\section*{What happens to the positive-definite BFGS proof when the orbital gap closes?}

\textbf{Question.} Second-order SCF (SOSCF) and geometric direct minimisation run BFGS on orbital rotations, starting from $B_0=\mathrm{diag}\,4(\varepsilon_a-\varepsilon_i)$. The Wolfe condition and parallel transport are supposed to keep the matrix positive definite. I want to treat a Ni atom with fractionally occupied 3d and 4s levels whose gap is close to zero. Where does the proof use the gap, what is the first correction to $B_0$, and how large is it for such an atom?

\bigskip
\textbf{Answer.} The proof is an induction, and the gap supplies its first step. The assumption is that a positive gap term can stand for the curvature of the energy. The term left out is the response of the potential to the rotation, and it survives when the gap closes.

\subsection*{Conventions}

Take real orthonormal orbitals $\phi_p$, spin-restricted, with fixed occupations $0\le n_p\le2$, density matrix $\gamma$ and density $\rho$. Formulas are in atomic units and angles in radians. The energy is $E=\mathrm{tr}(h\gamma)+E_{\rm Hxc}[\rho]$, with $h$ the one-electron Hamiltonian and $E_{\rm Hxc}$ the Hartree and exchange-correlation energy. The Fock operator is $F=h+\delta E_{\rm Hxc}/\delta\rho$, and $\varepsilon_p=F_{pp}$.

A step is $\phi_q\to\sum_p\phi_p(e^X)_{pq}$, with $X_{ai}=-X_{ia}=\kappa_{ai}$ for each pair with $n_i>n_a$. The vector $s$ collects these angles. The rotated orbitals become the new frame, and the gradients $g$ before and $g_+$ after the step are each taken in their own frame.

\subsection*{Where the assumption enters}

For occupations 2 and 0, the occupied projector $P$ lies on a Grassmann manifold. Its tangent vectors are $[V,P]$, where the antisymmetric $V$, like $X$, consists of occupied--virtual blocks. Along the step,
\begin{equation}
\frac{d}{dt}\Big(e^{tX}[V,P]e^{-tX}\Big)=e^{tX}\,[X,[V,P]]\,e^{-tX}.
\end{equation}
The double commutator is block diagonal, hence normal to the manifold in the trace metric. A vector with constant components in the rotating frame is therefore parallel transported: $s$ and the matrix $B$ carry over unchanged, and the gradient difference is $y=g_+-g$.

For fractional occupations we keep this identification of components. Since $e^{(t+\tau)X}=e^{tX}e^{\tau X}$, the slopes of the energy at the two ends of the step are $g^Ts$ and $g_+^Ts$ for any occupations. For a descent step, $g^Ts<0$, the Wolfe condition $g_+^Ts\ge c_2\,g^Ts$ with $0<c_2<1$ then gives
\begin{equation}\label{eq:wolfe}
s^Ty\ge(1-c_2)\,|g^Ts|>0 .
\end{equation}
The BFGS update and its quadratic form are
\begin{align}
B_+&=B-\frac{Bss^TB}{s^TBs}+\frac{yy^T}{s^Ty},\\
v^TB_+v&=\left[v^TBv-\frac{(v^TBs)^2}{s^TBs}\right]+\frac{(v^Ty)^2}{s^Ty}.
\end{align}
If $B>0$, the Cauchy--Schwarz inequality makes the bracket positive unless $v$ is parallel to $s$, and $s^TB_+s=s^Ty$. So $B_+>0$ if and only if $s^Ty>0$.

The gap is needed for the premise $B>0$ at the first step. A zero gap leaves $B_0$ without an inverse. One negative gap, with the others positive, makes $\det B_0<0$, and the matrix determinant lemma gives
\begin{equation}
\det B_+=\det B\;\frac{s^Ty}{s^TBs}.
\end{equation}
A descent step $s=-\lambda B^{-1}g$ with $\lambda>0$ has $s^TBs=-\lambda g^Ts>0$. By \eqref{eq:wolfe} the determinant keeps its sign, so such updates cannot remove the defect.

\subsection*{The first correction}

Rotate one pair, $\phi_i\to\phi_i\cos\kappa+\phi_a\sin\kappa$ and $\phi_a\to\phi_a\cos\kappa-\phi_i\sin\kappa$. Write $\Delta n=n_i-n_a$ and $\Delta\varepsilon=\varepsilon_a-\varepsilon_i$. Then
\begin{equation}
\delta\gamma=\Delta n\Big[\sin\kappa\cos\kappa\,\big(|i\rangle\langle a|+|a\rangle\langle i|\big)+\sin^2\kappa\,\big(|a\rangle\langle a|-|i\rangle\langle i|\big)\Big],
\end{equation}
so $\delta\rho=2\Delta n\,\kappa\,\phi_i\phi_a+O(\kappa^2)$. With the kernel $f=\delta^2E_{\rm Hxc}/\delta\rho\,\delta\rho'$,
\begin{align}
\delta E&=\mathrm{tr}(F\,\delta\gamma)+\tfrac12\iint\delta\rho\,f\,\delta\rho'\,d^3r\,d^3r'+O(\kappa^3)\nonumber\\
&=2\Delta n\,F_{ai}\,\kappa+\big(\Delta n\,\Delta\varepsilon+2\Delta n^2K\big)\kappa^2+O(\kappa^3),
\end{align}
where
\begin{equation}
K=\iint\phi_i(\mathbf r)\phi_a(\mathbf r)\,f(\mathbf r,\mathbf r')\,\phi_i(\mathbf r')\phi_a(\mathbf r')\,d^3r\,d^3r'.
\end{equation}
The curvature along this rotation is
\begin{equation}\label{eq:curv}
H=2\Delta n\,\Delta\varepsilon+4\Delta n^2K .
\end{equation}
The first term is the entry of $B_0$ for general occupations, and equals $4\Delta\varepsilon$ for $\Delta n=2$. The second is the correction. For $\Delta\varepsilon>0$ their ratio is
\begin{equation}\label{eq:eta}
\eta=\frac{2\Delta n\,K}{\Delta\varepsilon}.
\end{equation}
Along this coordinate the uncorrected step $-g/B_0$ is $1+\eta$ times the Newton step $-g/H$. To second order it changes the energy by
\begin{equation}
\delta E=\frac{g^2}{2B_0}\,(\eta-1),
\end{equation}
so it goes uphill when $\eta>1$.

Suppose now that the energy is also stationary with respect to the occupations at fixed electron number, with $n_i$ and $n_a$ strictly between 0 and 2. Janak's theorem, $\partial E/\partial n_p=\varepsilon_p$, then gives $\Delta\varepsilon=0$, and the correction is the whole curvature.

\subsection*{Its size in a model Ni atom}

All parameters of the following model are assumed, and the results are the model's. Put 9 electrons evenly into the five 3d orbitals and 1 into 4s. With $i$ a 3d orbital and $a$ the 4s orbital, $n_i=1.8$ and $\Delta n=0.80$. Use the normalised radial functions
\begin{equation}
R_d=\sqrt{\frac{(2\zeta_d)^7}{6!}}\;r^2e^{-\zeta_dr},\qquad
R_s=\sqrt{\frac{(2\zeta_s)^9}{8!}}\;r^3e^{-\zeta_sr},
\end{equation}
with $\zeta_d=3.5$ and $\zeta_s=1.5$ in inverse bohr. The core contributes a spherical density $\rho_c\ge0$, and the gap is a free parameter. Take Hartree plus local Dirac exchange, without correlation:
\begin{equation}
f=\frac1{|\mathbf r-\mathbf r'|}-\frac13\Big(\frac3\pi\Big)^{1/3}\rho^{-2/3}\,\delta(\mathbf r-\mathbf r').
\end{equation}
The two terms give $K=K_{\rm H}+K_{\rm x}$.

Write $R_dR_s=Ar^5e^{-br}$, with $A$ the product of the normalisation factors and $b=\zeta_d+\zeta_s$. The product $\phi_i\phi_a$ is $R_dR_s/\sqrt{4\pi}$ times a real spherical harmonic with $l=2$. It selects the quadrupole term of the multipole expansion:
\begin{align}
K_{\rm H}&=\frac{2A^2}{5}\int_0^\infty dr\,r^9e^{-br}\int_r^\infty dr'\,r'^4e^{-br'}\nonumber\\
&=\frac{2\cdot4!\,A^2}{5\,b^{15}}\sum_{j=0}^4\frac{(9+j)!}{j!\,2^{10+j}}=0.156\ \text{eV}.
\end{align}
The exchange part is
\begin{equation}
K_{\rm x}=-\frac1{12\pi}\Big(\frac3\pi\Big)^{1/3}\int_0^\infty R_d^2R_s^2\,\rho^{-2/3}\,r^2\,dr ,
\end{equation}
with $\rho=\rho_c+(5n_iR_d^2+n_aR_s^2)/4\pi$. For $\rho_c=0$, quadrature gives $K_{\rm x}=-0.0743$ eV. Adding core density lowers $\rho^{-2/3}$ and moves $K_{\rm x}$ towards zero. For any such core, therefore,
\begin{equation}
0.0814\ \text{eV}\le K<0.156\ \text{eV}.
\end{equation}
Any combination of the five 3d--4s rotations mixes 4s with one normalised d orbital, and $K$ does not depend on which. This block of the Hessian is thus $H$ times the unit matrix.

By \eqref{eq:curv} the correction lies between 0.208 and 0.399 eV. For three assumed gaps, \eqref{eq:eta} gives:

\begin{center}
\begin{tabular}{ccc}
$\Delta\varepsilon$ (eV) & $2\Delta n\,\Delta\varepsilon$ (eV) & range of $\eta$\\
\hline
1 & 1.6 & 0.13 to 0.25\\
0.1 & 0.16 & 1.3 to 2.5\\
0.01 & 0.016 & 13 to 25
\end{tabular}
\end{center}

In the last row the correction is more than ten times the term kept. The crossover $\eta=1$ occurs at $\Delta\varepsilon=2\Delta nK$, between 0.130 and 0.249 eV. The same scale governs inverted levels: for $-2\Delta nK<\Delta\varepsilon<0$ the block has positive curvature although the uncorrected $B_0$ is negative there.

\subsection*{Restoring the induction}

The Coulomb kernel is positive definite, so $K_{\rm H}>0$ for every pair whose product $\phi_i\phi_a$ does not vanish identically. For such pairs the starting matrix
\begin{equation}
B_0=\mathrm{diag}\big[\,2\Delta n\max(\Delta\varepsilon,0)+4\Delta n^2K_{\rm H}\,\big]
\end{equation}
is positive definite whatever the gaps, and \eqref{eq:wolfe} passes this property to every later update.

The curvature $H$ of the model's 3d--4s block is plotted against the gap at $\Delta n=0.80$, for $\rho_c=0$ and for the upper bound $K=K_{\rm H}$, together with the uncorrected and the corrected $B_0$. The uncorrected $B_0$ changes sign at zero gap, whereas $H$ stays positive down to $\Delta\varepsilon=-2\Delta nK$. The corrected $B_0$ coincides with the upper bound for positive gaps and stays at 0.399 eV for inverted levels.

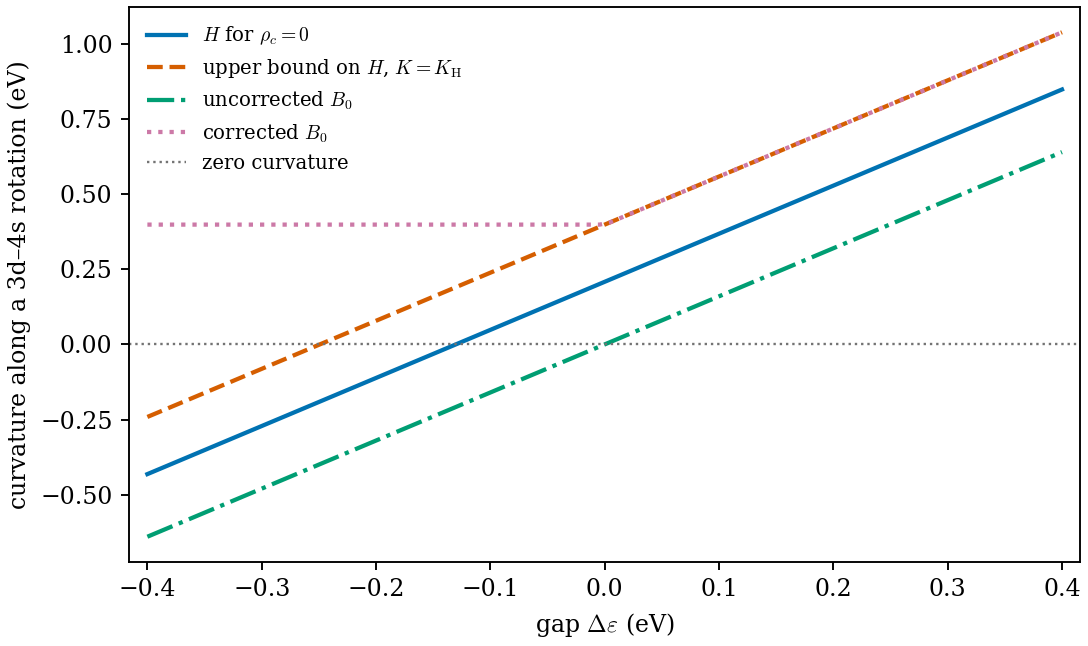

In the model's 3d--4s block at zero gap, the resulting step is the fraction $K/K_{\rm H}\ge0.52$ of the Newton step. To second order in the angles it lowers the energy and leaves the fraction $1-K/K_{\rm H}\le0.48$ of the initial slope. With an assumed $c_2=0.9$, it meets the Wolfe condition at full length.